# Path-survival model of boundary transmission

## Premises and notation

1. The carriers form a degenerate free-electron gas of density $n$, mass $m$, charge $-e$ and Fermi speed $u$. The conductor has no outer surfaces.
2. A uniform field $E$ points along $x$. The response is taken to first order in $E$, so paths between scattering events are straight. The cosine of the angle between an electron's velocity and the $x$ axis is $\mu$.
3. Background scattering erases the drift at the rate $1/\lambda$ per unit path length. Acting alone, it gives the resistivity $\rho_0=1/\sigma_0$.
4. The boundaries are planes normal to $x$, with mean spacing $D$. At each crossing an electron keeps its direction and its drift with probability $t$, where $0<t\le1$. This probability is independent of the angle and of all other events.
5. An electron that loses its drift, in either way, rejoins the equilibrium Fermi distribution $f_0(\varepsilon)$.
6. The current is averaged over position. Angle brackets denote this average over the electron's position relative to the planes.

Abbreviation: $\gamma=\ln(1/t)\ge0$.

## Problem 1. Conductivity from a survival probability

Let $S(s,\mu)$ be the probability that an electron moving in direction $\mu$ has kept its drift over the last length $s$ of its path. Take $S$ even in $\mu$. Express $\rho_0/\rho$ through $S$.

**Solution.** The path length since the last erasure exceeds $s$ with probability $S$. Its mean, the drift length, is therefore

$$\Lambda(\mu)=\int_0^\infty S(s,\mu)\,ds .$$

Over this length the field does the work $\Delta=-eE\mu\Lambda$. The electron started in equilibrium at the energy $\varepsilon-\Delta$, so to first order the occupation changes by

$$\delta f=-\Delta\,\frac{\partial f_0}{\partial\varepsilon}=-eE\mu\Lambda\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

In a degenerate gas $-\partial f_0/\partial\varepsilon$ is a delta function at the Fermi energy $\varepsilon_F=mu^2/2$. Since $n\propto\varepsilon_F^{3/2}$, the density of states there, both spins included, is $3n/(2\varepsilon_F)=3n/(mu^2)$. Directions are distributed with weight $d\mu/2$ on $-1\le\mu\le1$. Summing $-eu\mu\,\delta f$ over states gives the current density $\sigma E$, with

$$\sigma=\frac{3ne^2}{mu}\cdot\frac12\int_{-1}^{1}\mu^2\Lambda(\mu)\,d\mu .$$

Without boundaries $S=e^{-s/\lambda}$ and $\Lambda=\lambda$, so

$$\sigma_0=\frac{ne^2\lambda}{mu},\qquad \rho_0\lambda=\frac{mu}{ne^2}. \tag{1}$$

Divide, and use the evenness in $\mu$:

$$\frac{\rho_0}{\rho}=3\int_0^1\mu^2\,\frac{\Lambda(\mu)}{\lambda}\,d\mu . \tag{2}$$

## Problem 2. Survival through a stack of planes

Find $S$ and $\Lambda$ with the boundaries present. Adopt the **mean-count premise**: the number of planes crossed on a path is replaced by its mean.

**Solution.** Let the path cross $k$ planes. The crossings and the background scattering are independent, so their survival probabilities multiply:

$$S=e^{-s/\lambda}\,\langle t^k\rangle . \tag{3}$$

A path of length $s$ spans the distance $s|\mu|$ along $x$. The mean count is

$$y=\langle k\rangle=\frac{s|\mu|}{D}.$$

The mean-count premise replaces $\langle t^k\rangle$ by $t^y=e^{-\gamma y}$. Then

$$S=\exp\left[-\frac{s}{\lambda}\bigl(1+v|\mu|\bigr)\right],\qquad v=\frac{\lambda}{D}\ln\frac1t . \tag{4}$$

Integrate over $s$:

$$\Lambda(\mu)=\frac{\lambda}{1+v|\mu|},\qquad\text{or}\qquad \frac1\Lambda=\frac1\lambda+\frac{\gamma|\mu|}{D}. \tag{5}$$

The two loss rates add in each direction. The parameter $v$ is the ratio of boundary loss to background loss for an electron moving along the field. An electron moving parallel to the planes keeps the full drift length $\lambda$.

## Problem 3. The resistivity

Evaluate the angular integral. Show that the resistivity increases with $v$.

**Solution.** Insert (5) into (2) and call the result $F(v)$:

$$\frac{\rho_0}{\rho}=F(v)=3\int_0^1\frac{\mu^2}{1+v\mu}\,d\mu . \tag{6}$$

For $v>0$, polynomial division gives

$$\frac{\mu^2}{1+v\mu}=\frac{\mu}{v}-\frac1{v^2}+\frac{1}{v^2(1+v\mu)} .$$

The three terms integrate to $1/(2v)$, $-1/v^2$ and $\ln(1+v)/v^3$. Hence

$$\boxed{\;\frac{\rho_0}{\rho}=3\left[\frac1{2v}-\frac1{v^2}+\frac{\ln(1+v)}{v^3}\right],\qquad v=\frac{\lambda}{D}\ln\frac1t\;} \tag{7}$$

This holds under premises 1–6 and the mean-count premise.

From (6), $F(0)=1$: planes with $t=1$ add no resistance. For each $\mu>0$ the integrand decreases with $v$, so $\rho$ increases with $v$. At a given $\lambda$, two stacks with the same $\gamma/D$ have the same $\rho/\rho_0$.

## Problem 4. Limits, bounds and the resistance of one boundary

(a) Expand $\rho/\rho_0$ to second order in $v$.

(b) Bound $\rho/\rho_0$ between two linear functions of $v$.

(c) Find the resistance–area product per boundary.

**Solution.** (a) For $v<1$ expand the denominator of (6) as a geometric series and integrate term by term:

$$F=3\sum_{l=0}^\infty\frac{(-v)^l}{l+3}=1-\frac34v+\frac35v^2-\dots$$

In the reciprocal, the coefficient of $v^2$ is $9/16-3/5=-3/80$:

$$\frac{\rho}{\rho_0}=1+\frac34v-\frac3{80}v^2+O(v^3). \tag{8}$$

For small $v$ the resistivity rises by the fraction $3v/4$.

(b) The weight $3\mu^2$ is a normalized probability density on $0\le\mu\le1$. Denote its averages by a bar:

$$F=\overline{\left(\frac1{1+v\mu}\right)},\qquad \overline{\mu}=\frac34,\qquad \overline{1/\mu}=\frac32 .$$

Jensen's inequality: the mean of a convex function is at least the function of the mean, and the reverse holds for a concave function.

- The function $1/(1+v\mu)$ is convex in $\mu$. Hence $F\ge1/(1+3v/4)$.
- With $w=1/\mu$ the same function reads $w/(w+v)$, which is concave in $w$. Hence $F\le(3/2)/(3/2+v)=1/(1+2v/3)$.

Together, for every $v\ge0$,

$$1+\frac23v\;\le\;\frac{\rho}{\rho_0}\;\le\;1+\frac34v . \tag{9}$$

By (8), the ratio $(\rho/\rho_0-1)/v$ tends to $3/4$ as $v\to0$. By (7), $vF\to3/2$ as $v\to\infty$, so the same ratio tends to $2/3$ there.

A single smooth step joins the two limits, with its midpoint where $v$ is a few. The figure shows $(\rho/\rho_0-1)/v$ from (7) against $v$ on a logarithmic axis, with the bounds from (9) as horizontal lines. The ratio changes by less than the factor $9/8$ over the whole range, so the rise in resistivity stays nearly proportional to $v$ whether background loss or boundary loss dominates.

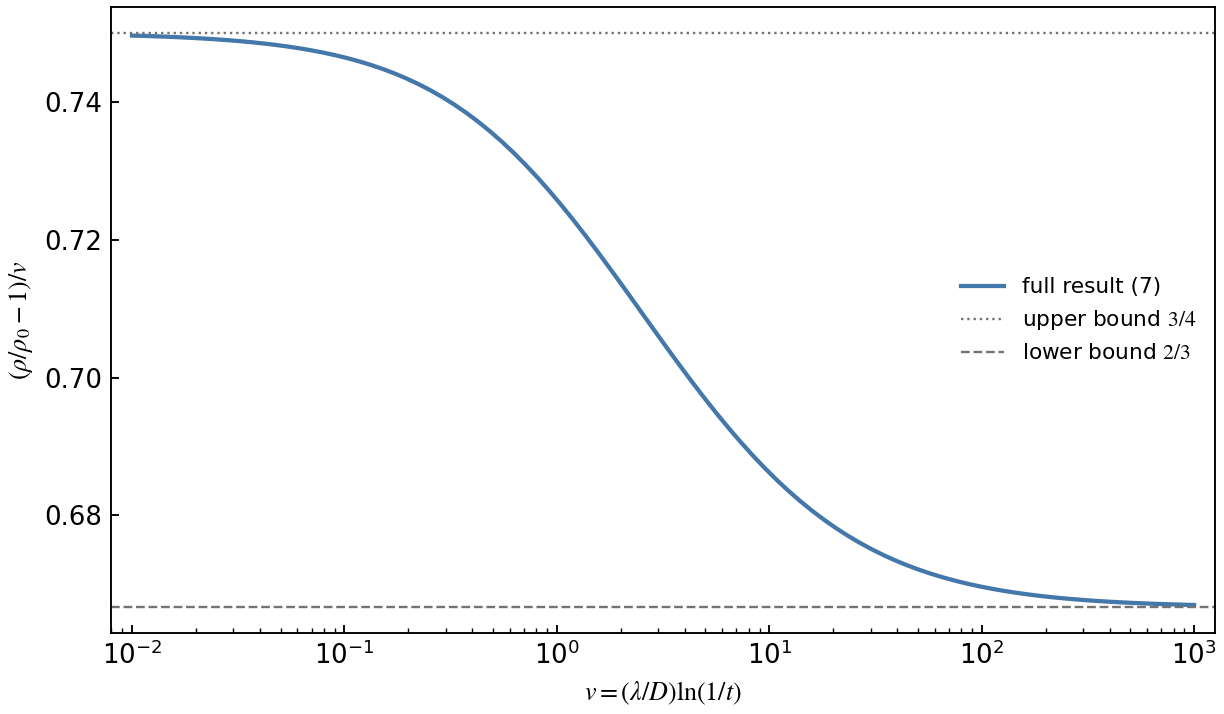

(c) A length $L$ of cross-section $A$ contains $L/D$ planes and has the excess resistance $(\rho-\rho_0)L/A$. The resistance–area product per plane is thus $r=(\rho-\rho_0)D$. Multiply (9) by $\rho_0D$ and use $vD=\lambda\gamma$:

$$\frac23\,\rho_0\lambda\gamma\;\le\;r\;\le\;\frac34\,\rho_0\lambda\gamma . \tag{10}$$

By (1), $\rho_0\lambda$ is independent of the background scattering. At fixed $n$ and $t<1$, changing $\lambda$ or $D$ therefore changes $r$ by at most the factor $9/8$.

## Problem 5. The error of the mean-count premise

Return to (3) and keep the distribution of $k$.

(a) Show that (7) is an upper bound on the resistivity.

(b) Bound the error for equally spaced planes.

(c) Solve the case of planes placed independently at random.

**Solution.** (a) The function $t^k=e^{-\gamma k}$ is convex in $k$, so Jensen's inequality gives $\langle t^k\rangle\ge t^y$. Equation (2) is linear in $S$ with a non-negative weight, and a bound on $S$ carries over to $\rho_0/\rho$. Hence $\rho_0/\rho\ge F(v)$ for any arrangement with mean spacing $D$.

(b) Write $y=\lfloor y\rfloor+\phi$ with $0\le\phi<1$. For a position uniformly distributed between two planes, $k=\lfloor y\rfloor+1$ with probability $\phi$, and $k=\lfloor y\rfloor$ otherwise. The variable $X=y-k$ has zero mean and lies in an interval of unit length. For such a variable Hoeffding's lemma gives $\langle e^{\gamma X}\rangle\le e^{\gamma^2/8}$.

Since $\langle t^k\rangle=t^y\langle e^{\gamma X}\rangle$, the resistivity $\rho_{\rm eq}$ of the equally spaced stack obeys

$$F(v)\;\le\;\frac{\rho_0}{\rho_{\rm eq}}\;\le\;F(v)\,e^{\gamma^2/8}. \tag{11}$$

So $\rho_{\rm eq}$ lies below the value from (7) by at most the fraction $1-e^{-\gamma^2/8}$, whatever the ratio $\lambda/D$.

(c) The count now has a Poisson distribution with mean $y$:

$$\langle t^k\rangle=e^{-y}\sum_{k=0}^\infty\frac{(yt)^k}{k!}=e^{-(1-t)y}.$$

This is the exponential of Problem 2 with $1-t$ in place of $\gamma$. The resistivity $\rho_{\rm P}$ of the random stack follows at once:

$$\frac{\rho_0}{\rho_{\rm P}}=F(v_{\rm P}),\qquad v_{\rm P}=\frac{\lambda}{D}(1-t). \tag{12}$$

The ratio $v_{\rm P}/v=(1-t)/\ln(1/t)$ tends to 1 as $t\to1$.

## Problem 6. A model of nanotwinned copper

Model a nanotwinned copper conductor as a stack of twin boundaries normal to the current, with $t$ = 0.98. Take an assumed mean free path $\lambda$ = 40 nm and an assumed background resistivity $\rho_0$ = 1.7 × 10⁻⁸ Ω m. The results below belong to this model.

(a) Tabulate the resistivity rise for assumed twin spacings of 5, 10, 20, 50 and 100 nm. Compare it with $3v/4$.

(b) Find $\rho$ and $r$ at $D$ = 20 nm.

(c) At that spacing, find the effect of dropping the mean-count premise.

(d) Compare with boundaries of an assumed lower transmission $t'$ = 0.7.

(e) Find the smallest twin spacing that keeps the rise within 10 %.

**Solution.** (a) Here $\gamma$ = 0.02020, so $v=\lambda\gamma/D$ with $\lambda\gamma$ = 0.808 nm. Equation (7) gives:

| $D$ (nm) | $v$ | $\rho/\rho_0-1$ (%) | $3v/4$ (%) |
|---|---|---|---|
| 5 | 0.162 | 12.03 | 12.12 |
| 10 | 0.0808 | 6.037 | 6.061 |
| 20 | 0.0404 | 3.024 | 3.030 |
| 50 | 0.0162 | 1.211 | 1.212 |
| 100 | 0.00808 | 0.6058 | 0.6061 |

The linear rule lies above the full result, as (9) requires. At the smallest spacing it overstates the rise by 0.74 % of the rise itself. There $\lambda/D$ = 8.0, yet $v<1$: the expansion (8) requires a small $v$, which a small $\gamma$ supplies even when $D<\lambda$.

(b) At $D$ = 20 nm, $\rho$ = 1.751 × 10⁻⁸ Ω m. The resistance–area product per twin boundary is $r$ = 1.03 × 10⁻¹⁷ Ω m². The bounds (10) are 9.16 × 10⁻¹⁸ and 1.03 × 10⁻¹⁷ Ω m².

(c) For equally spaced twins, (11) lowers $\rho$ by at most the fraction 5.1 × 10⁻⁵. For randomly placed twins, $v_{\rm P}/v$ = 0.990. Equation (12) then gives a rise of 2.99 %, against 3.02 % from (7).

(d) With $t'$ at the same spacing, $v$ = 0.713, and (7) gives a rise of 52.1 %. Equal resistivity requires equal $\gamma/D$. The twins can therefore be packed more densely by the factor $\ln(1/t')/\ln(1/t)$ = 17.7 for the same rise.

(e) Let $p$ be the allowed fractional rise. Since $\rho$ increases with $v$, the limit is the single root $v_*$ of $1/F(v_*)=1+p$, and $D_{\min}=\lambda\gamma/v_*$. By (9), $4p/3\le v_*\le3p/2$, so

$$\frac{2\lambda\gamma}{3p}\le D_{\min}\le\frac{3\lambda\gamma}{4p}.$$

These bounds are 5.39 and 6.06 nm. Solving with (7) gives $v_*$ = 0.134 and $D_{\min}$ = 6.02 nm. In the model, twin spacings at or above this value keep the resistivity within 10 % of $\rho_0$.